# Range of the Coulomb formula for charge-transfer energies

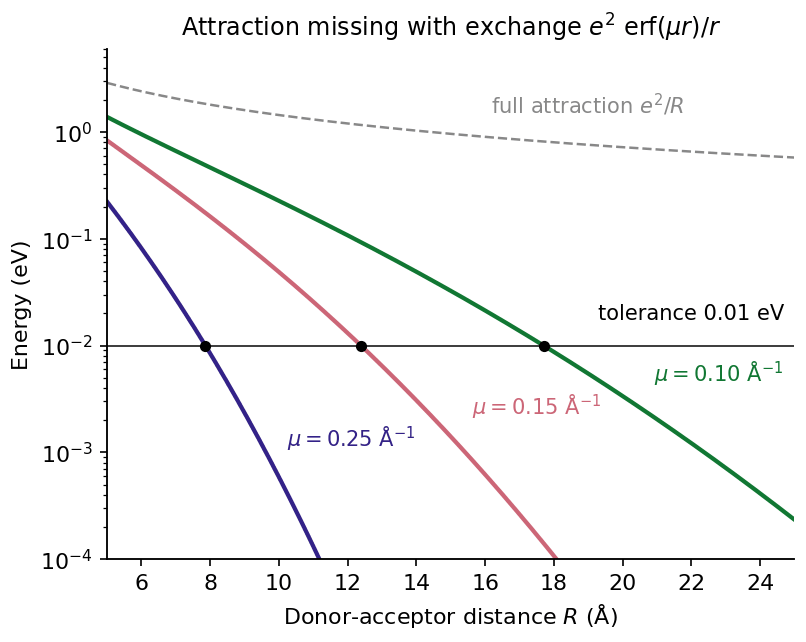

**Figure 1.** Electron-hole attraction missing when the exchange interaction is $e^2\,\mathrm{erf}(\mu r)/r$, with $r$ the distance between two electrons and $\mu$ the range-separation parameter. Solid curves: $e^2\,\mathrm{erfc}(\mu R)/R$ for point charges at donor-acceptor distance $R$ in vacuum. Dashed curve: full attraction. Black dots: distances at which the missing part equals 0.01 eV.

When an electron moves from a donor to a distant acceptor, the excitation energy in a range-separated hybrid functional approaches $\Delta-e^2/R$, where $\Delta$ is the difference between the acceptor and donor orbital energies. The solid curves in Fig. 1 give the error of this simple formula due to incomplete long-range exchange. To the right of each black dot, the error is below 0.01 eV. Multiplying the distance at each dot by its $\mu$ brings the three crossings close together, all slightly below 2. A common criterion is therefore

$$R\ge\frac{2}{\mu}.$$

The products still increase from the green curve to the blue one, because at fixed $\mu R$ the missing energy is proportional to $\mu$. At $\mu R=2$ it is $0.034\,\mu$ eV, with $\mu$ in Å$^{-1}$, so the criterion meets the tolerance up to $\mu\approx0.29$ Å$^{-1}$.

The approach to the full attraction is rapid. On the green curve, $R=1/\mu$ lies at 10 Å, where about 0.2 eV of the 1.4 eV attraction is missing; at twice that distance, only a few meV are. The criterion concerns the attraction alone. Corrections for the size and shape of the molecules, which begin at order $R^{-2}$, can exceed 0.01 eV, especially near the blue crossing. An error in $\Delta$ remains at every distance.